How much stiffer is germanium against shear of its cube angles than against unequal stretching of its cube axes? The ratio $A=2C_{44}/(C_{11}-C_{12})$ answers this, and two strain slopes are enough to find it, without any stress.

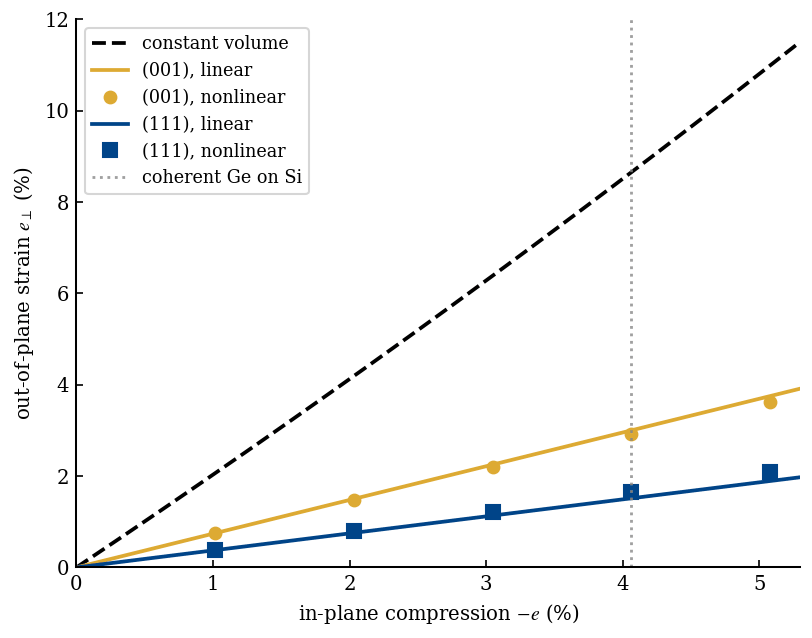

The solid lines are linear elasticity for a germanium film with equal in-plane strain $e$ and a free surface. With $r=e_\perp/(-e)$ and $B=C_{11}+2C_{12}$, zero normal stress gives

$$\frac{\mu}{B}=\frac{2-r}{4(1+r)},$$

where $\mu=(C_{11}-C_{12})/2$ for (001) and $\mu=C_{44}$ for (111). The dashed curve starts with slope 2, the limit $\mu=0$.

At 5% compression I read 3.7% on the yellow line and 1.85% on the blue, each to ±0.05 points. Then $r=0.74$ and $0.37$, both ±0.01, so $\mu/B=0.181$ and $0.297$, and

$$A=\frac{0.297}{0.181}\approx1.64\pm0.05,$$

with the two reading errors taken in their worst combination. Isotropy, $A=1$, would put both lines on top of each other.

Now put the last pair of markers, just beyond 5%, through the same formula. They include finite strain and third-order elastic constants. Each has left its line, and the directions matter: the two ratios $r$ approach each other, and the apparent $A$ drops to about 1.5. This is no new elastic constant, only what a linear analysis would report from a strongly strained pair of films. The size of the drop is itself rough, because the third-order constants are.

So the scale is set:

- **Large:** the anisotropy, some 60% above the isotropic value.
- **Modest:** nonlinearity, which lowers the apparent $A$ by nearly a tenth at 5% compression.
- **Negligible for this reading:** nonlinearity up to about 2% compression, where ±0.05 points in each strain already blurs $A$ by about ±0.1, more than the markers shift it.